# Merging of the Pb0 resonance lines for a field normal to Si(100)

## Model and statement

The Pb0 centre is modelled as one unpaired electron with spin $S=\tfrac12$ in a silicon dangling bond at the Si-SiO$_2$ interface. The bond points along one of the four $\langle111\rangle$ axes of the silicon crystal. In the cubic frame, with $x$ along $[100]$, unit vectors along these axes are

$$
\mathbf u_1=\frac{(1,1,1)}{\sqrt3},\quad
\mathbf u_2=\frac{(1,-1,-1)}{\sqrt3},\quad
\mathbf u_3=\frac{(-1,1,-1)}{\sqrt3},\quad
\mathbf u_4=\frac{(-1,-1,1)}{\sqrt3}.
$$

The static field is $\mathbf B=B\mathbf n$ with $|\mathbf n|=1$. The spin operator $\mathbf S$ is dimensionless, and the Hamiltonian of a centre on axis $k$ is

$$
H_k=\mu_B\,\mathbf B\cdot\mathbf g_k\cdot\mathbf S,\qquad
\mathbf g_k=g_\perp\mathbf 1+(g_\parallel-g_\perp)\,\mathbf u_k\mathbf u_k^{T}.
$$

The tensor $\mathbf g_k$ is symmetric and axial. Its principal value is $g_\parallel$ along $\mathbf u_k$ and $g_\perp$ in the two directions perpendicular to it. Both values are positive. Nuclear spins and couplings between centres are absent from the model.

The two levels of a centre are separated by an energy $\Delta_k$, which defines its effective factor $g_k(\mathbf n)>0$ through $\Delta_k=g_k(\mathbf n)\,\mu_BB$. At a fixed microwave frequency $\nu$ the resonance lies at

$$
B_k=\frac{h\nu}{g_k(\mathbf n)\,\mu_B}.
$$

**Result.** For a field normal to the (100) surface, $\mathbf n=(1,0,0)$, all four orientations have the same effective factor:

$$
g_{100}=\sqrt{\frac{g_\parallel^2+2g_\perp^2}{3}} .
$$

The four resonances therefore merge into one line.

## First derivation: diagonalisation axis by axis

**The level splitting.** Define $\mathbf w=\mathbf g_k\mathbf n$. Since $\mathbf g_k$ is symmetric, $H_k=\mu_BB\,\mathbf w\cdot\mathbf S$. In the basis of eigenstates of $S_z$,

$$
H_k=\frac{\mu_BB}{2}
\begin{pmatrix} w_z & w_x-iw_y\\ w_x+iw_y & -w_z\end{pmatrix}.
$$

The trace vanishes and the determinant is $-(\mu_BB/2)^2|\mathbf w|^2$. The characteristic equation is therefore

$$
E^2-\left(\frac{\mu_BB}{2}\right)^2|\mathbf w|^2=0,
\qquad E_\pm=\pm\tfrac12\mu_BB\,|\mathbf w| .
$$

The splitting is $\mu_BB|\mathbf w|$, so the effective factor is the length $g_k(\mathbf n)=|\mathbf g_k\mathbf n|$.

**The dependence on angle.** Let $c_k=\mathbf u_k\cdot\mathbf n$ be the cosine of the angle between the bond axis and the field. Then

$$
\mathbf w=g_\perp\mathbf n+(g_\parallel-g_\perp)c_k\mathbf u_k .
$$

Squaring this vector gives

$$
\begin{aligned}
|\mathbf w|^2
&=g_\perp^2+2g_\perp(g_\parallel-g_\perp)c_k^2+(g_\parallel-g_\perp)^2c_k^2\\
&=g_\perp^2+(g_\parallel-g_\perp)(g_\parallel+g_\perp)c_k^2 .
\end{aligned}
$$

Hence

$$
g_k^2(\mathbf n)=g_\parallel^2c_k^2+g_\perp^2(1-c_k^2).
$$

**The field along $[100]$.** The $x$ components of the four unit vectors are $\pm1/\sqrt3$. Thus $c_k^2=\tfrac13$ for every $k$, and

$$
g_k^2=\tfrac13g_\parallel^2+\tfrac23g_\perp^2
$$

for every orientation. The positive square root is $g_{100}$.

**Each orientation does absorb.** Let the microwave magnetic field point along a unit vector $\mathbf m$ perpendicular to $\mathbf n$. It couples through an operator proportional to $(\mathbf g_k\mathbf m)\cdot\mathbf S$. The matrix element of this operator between the two eigenstates of $(\mathbf g_k\mathbf n)\cdot\mathbf S$ vanishes only if $\mathbf g_k\mathbf m$ is parallel to $\mathbf g_k\mathbf n$. The tensor is invertible because its principal values are nonzero, so this would require $\mathbf m$ parallel to $\mathbf n$, which contradicts their perpendicularity. Each orientation present therefore has an allowed transition at the common position.

**Equal splittings, different spin axes.** For the field along $[100]$ the vectors $\mathbf w$ are

$$
\mathbf w=\frac{1}{3}\left(g_\parallel+2g_\perp,\ \pm(g_\parallel-g_\perp),\ \pm(g_\parallel-g_\perp)\right),
$$

where the four sign combinations belong to the four bond axes. Their lengths agree, but their directions differ if $g_\parallel\ne g_\perp$. Each spin quantisation axis makes an angle $\beta$ with $[100]$, where

$$
\tan\beta=\frac{\sqrt2\,|g_\parallel-g_\perp|}{g_\parallel+2g_\perp}.
$$

The merging is thus an equality of level splittings and not of spin states.

## Second derivation: a spin rotation and a sum of second moments

This route calculates no angle between bond and field and solves no characteristic equation. A rotation first shows that the splittings are equal. A trace summed over the four orientations then fixes their common value.

**Step 1: equality of the splittings.** Let $\mathcal R$ be the rotation by $90^\circ$ about $[100]$, which maps $(x,y,z)$ to $(x,-z,y)$. It acts on the bond axes as

$$
\mathbf u_1\to-\mathbf u_3,\qquad
\mathbf u_3\to-\mathbf u_2,\qquad
\mathbf u_2\to-\mathbf u_4,\qquad
\mathbf u_4\to-\mathbf u_1 .
$$

The tensor $\mathbf g_k$ contains $\mathbf u_k$ through the product $\mathbf u_k\mathbf u_k^T$, so a reversal of $\mathbf u_k$ leaves it unchanged. The rotation therefore carries the four tensors into one another in a single cycle, $1\to3\to2\to4\to1$. If $k'$ follows $k$ in this cycle, then $\mathbf g_{k'}=\mathcal R\mathbf g_k\mathcal R^T$.

The corresponding rotation of the spin is

$$
U=e^{-i\pi S_x/2}=\frac{1-2iS_x}{\sqrt2},
\qquad
U(\mathbf v\cdot\mathbf S)U^\dagger=(\mathcal R\mathbf v)\cdot\mathbf S
$$

for any real vector $\mathbf v$. The field direction satisfies $\mathcal R\mathbf n=\mathbf n$, and so

$$
\begin{aligned}
UH_kU^\dagger
&=\mu_BB\,(\mathcal R\mathbf g_k\mathbf n)\cdot\mathbf S\\
&=\mu_BB\,(\mathcal R\mathbf g_k\mathcal R^T\,\mathcal R\mathbf n)\cdot\mathbf S\\
&=\mu_BB\,(\mathbf g_{k'}\mathbf n)\cdot\mathbf S=H_{k'} .
\end{aligned}
$$

A unitary transformation preserves eigenvalues. Following the cycle gives $\Delta_1=\Delta_3=\Delta_2=\Delta_4\equiv\Delta$.

**Step 2: one splitting from a trace.** The spin operators satisfy $\operatorname{Tr}S_i=0$ and $\operatorname{Tr}(S_iS_j)=\tfrac12\delta_{ij}$. The first relation makes $H_k$ traceless, so its two eigenvalues are $\pm\Delta_k/2$ and

$$
\operatorname{Tr}H_k^2=2\left(\frac{\Delta_k}{2}\right)^2=\frac{\Delta_k^2}{2}.
$$

The second relation gives the same trace in terms of the tensor:

$$
\operatorname{Tr}H_k^2=\frac{(\mu_BB)^2}{2}\,\mathbf n\cdot\mathbf g_k^2\cdot\mathbf n .
$$

Equating the two expressions and summing over the four orientations yields

$$
\sum_{k=1}^4\Delta_k^2=(\mu_BB)^2\,\mathbf n\cdot\mathbf Q\cdot\mathbf n,
\qquad \mathbf Q=\sum_{k=1}^4\mathbf g_k^2 .
$$

**Step 3: the summed tensor is isotropic.** The $180^\circ$ rotations about the cube axes permute the four bond axes. The rotation about $x$, for example, reverses the signs of $y$ and $z$ and exchanges $\mathbf u_1$ with $\mathbf u_2$ and $\mathbf u_3$ with $\mathbf u_4$. Hence $\mathbf Q$ is unchanged by it. The same rotation reverses the signs of $Q_{xy}$ and $Q_{xz}$, so both elements vanish. The rotation about $y$ removes $Q_{yz}$ in the same way.

The cyclic exchange $x\to y\to z\to x$ also permutes the four bond axes. It makes the three diagonal elements of $\mathbf Q$ equal. Therefore $\mathbf Q=q\mathbf 1$ with $q=\tfrac13\operatorname{Tr}\mathbf Q$.

The trace of $\mathbf g_k^2$ is the sum of the squared principal values, $g_\parallel^2+2g_\perp^2$, for each $k$. Thus

$$
\mathbf Q=\frac43\left(g_\parallel^2+2g_\perp^2\right)\mathbf 1 .
$$

**Step 4: the common value.** Step 1 makes the left side of the summed relation $4\Delta^2$. It follows that

$$
4\Delta^2=\frac43(\mu_BB)^2\left(g_\parallel^2+2g_\perp^2\right),
\qquad
\frac{\Delta}{\mu_BB}=\sqrt{\frac{g_\parallel^2+2g_\perp^2}{3}}=g_{100}.
$$

**A sum rule for every field direction.** Steps 2 and 3 do not use the direction of $\mathbf n$. They therefore establish

$$
\sum_{k=1}^4g_k^2(\mathbf n)=4g_{100}^2
$$

for any $\mathbf n$. The merged line lies at the root-mean-square of the four effective factors found for any other field direction, with each orientation counted once.

## Position of the line

Take a microwave frequency of 9.4 GHz and the assumed principal values $g_\parallel=$ 2.0015 and $g_\perp=$ 2.0087 for the model centre. The merged line then has

$g_{100}=$ 2.00630 and $B_{100}=$ 334.75 mT.

The angle between each spin quantisation axis and $[100]$ is $\beta=$ 0.097°.

The arithmetic mean $\bar g=(g_\parallel+2g_\perp)/3$ is a different quantity. Expansion of the squares gives

$$
g_{100}^2-\bar g^2=\frac29(g_\perp-g_\parallel)^2,
\qquad
g_{100}-\bar g=\frac{2(g_\perp-g_\parallel)^2}{9(g_{100}+\bar g)} .
$$

For the assumed values this difference is 2.9 × 10⁻⁶.

The table compares three field directions. The column $c^2$ contains the squared cosine between bond axis and field.

| Field | Orientations in the line | $c^2$ | Effective factor | Resonance field (mT) |
|---|---:|---:|---:|---:|
| $[100]$ | 4 | 1/3 | 2.00630 | 334.75 |
| $[011]$ | 2 | 2/3 | 2.00390 | 335.15 |
| $[011]$ | 2 | 0 | 2.00870 | 334.35 |
| $[111]$ | 1 | 1 | 2.00150 | 335.55 |
| $[111]$ | 3 | 1/9 | 2.00790 | 334.48 |

Each field direction satisfies the sum rule. For $[111]$, for instance,

$$
g_\parallel^2+3\left(\frac{g_\parallel^2+8g_\perp^2}{9}\right)
=\frac43\left(g_\parallel^2+2g_\perp^2\right).
$$

## How the lines merge as the field approaches the normal

Tilt the field from $[100]$ towards $[011]$ by an angle $\delta$:

$$
\mathbf n=\left(\cos\delta,\frac{\sin\delta}{\sqrt2},\frac{\sin\delta}{\sqrt2}\right).
$$

The squared direction cosines become

$$
c_{1,2}^2=\frac{1+\sin^2\delta\pm\sqrt2\sin2\delta}{3},
\qquad
c_3^2=c_4^2=\frac{\cos^2\delta}{3},
$$

with the upper sign for orientation 1. Let $D=g_\perp^2-g_\parallel^2$, so that $g_k^2=g_\perp^2-Dc_k^2$. Then

$$
g_2^2-g_1^2=\frac{2\sqrt2}{3}D\sin2\delta,
\qquad
g_3^2-g_{100}^2=g_4^2-g_{100}^2=\frac D3\sin^2\delta .
$$

Orientations 1 and 2 leave the merged position linearly in $\delta$ and in opposite directions. Orientations 3 and 4 stay together and leave it quadratically.

How do the four resonances move when the field is tilted all the way from $[100]$ to $[011]$? The plot shows $B_k$ against $\delta$ at a fixed frequency of 9.4 GHz, with $g_\parallel=$ 2.0015 and $g_\perp=$ 2.0087. The single line at $\delta=0$ splits into three; orientation 2 meets the pair 3 and 4 again at $[111]$, and orientations 1 and 2 meet at $[011]$, but only at $[100]$ do all four coincide.

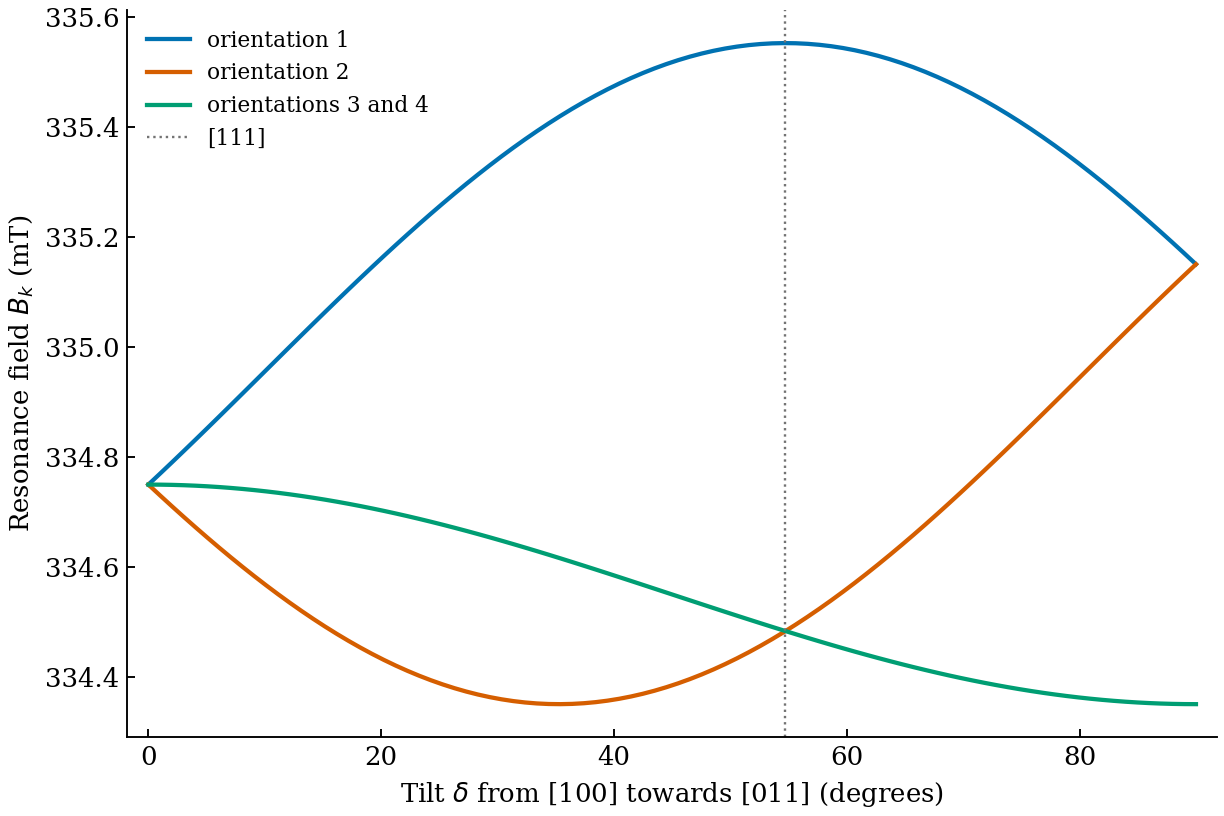

To first order in $\delta$, $g_2-g_1=(g_2^2-g_1^2)/(2g_{100})$. Since $B_k$ is inversely proportional to $g_k$, the separation of the two outer resonances is

$$
B_1-B_2\simeq B_{100}\,\frac{2\sqrt2\,D}{3g_{100}^2}\,\delta,
$$

with $\delta$ in radians. At a tilt of 1° the unexpanded formula for $B_k$ gives a separation of 0.0395 mT.

**The directions of complete merging.** Write $\mathbf n=(n_x,n_y,n_z)$. The differences of the squared cosines are

$$
\begin{aligned}
c_1^2-c_2^2&=\tfrac43(n_xn_y+n_xn_z),\\
c_1^2-c_3^2&=\tfrac43(n_xn_y+n_yn_z),\\
c_1^2-c_4^2&=\tfrac43(n_xn_z+n_yn_z).
\end{aligned}
$$

If $g_\parallel\ne g_\perp$, four equal effective factors require all three differences to vanish. Adding the three conditions gives $n_xn_y+n_xn_z+n_yn_z=0$. Subtracting each condition from this sum shows that every one of the three products is zero. Two components of $\mathbf n$ must then vanish, so the field lies along a cube axis. Of these axes, $[100]$ is the one normal to the (100) surface.

**Consequences for reading a spectrum.** In this model, the line position for a field along the normal does not depend on how the centres are distributed over the four axes. It determines the combination $g_\parallel^2+2g_\perp^2$ but not the two principal values separately. A field along $[011]$ supplies the missing relation if the sign of $g_\perp-g_\parallel$ is known. Orientations 3 and 4 have $c^2=0$ there and resonate at $g_\perp$, while orientations 1 and 2 have $c^2=\tfrac23$. The line at $g_\perp$ is therefore the one with the larger effective factor if $g_\perp>g_\parallel$, and the one with the smaller if $g_\perp<g_\parallel$. The parallel value then follows from

$$
g_\parallel^2=3g_{100}^2-2g_\perp^2 .
$$

## What each route assumes

Both routes assume a spin $\tfrac12$ with a Zeeman energy linear in the field, no nuclear spins and no coupling between centres. Both take the same two principal values for every centre, exact $\langle111\rangle$ bond axes and a field exactly along $[100]$.

**The first route** additionally uses the explicit eigenvalues of a two-level Hamiltonian and the direction cosine of each bond axis. It treats one centre at a time. It therefore needs no relation between the orientations until their cosines are compared, and it supplies the effective factor for every field direction.

**The second route** uses the complete set of four axes and its invariance under rotations. The set is a geometrical one: each axis enters the sum once, whatever number of centres occupies it. Axial symmetry makes each tensor depend on its bond axis alone, through $\mathbf u_k\mathbf u_k^T$, so a rotation that permutes the axes also permutes the tensors. Steps 1 and 3 both use this. The trace relation fixes the sum of the squared splittings, and the equality from Step 1 is needed to turn that sum into the position of a single line.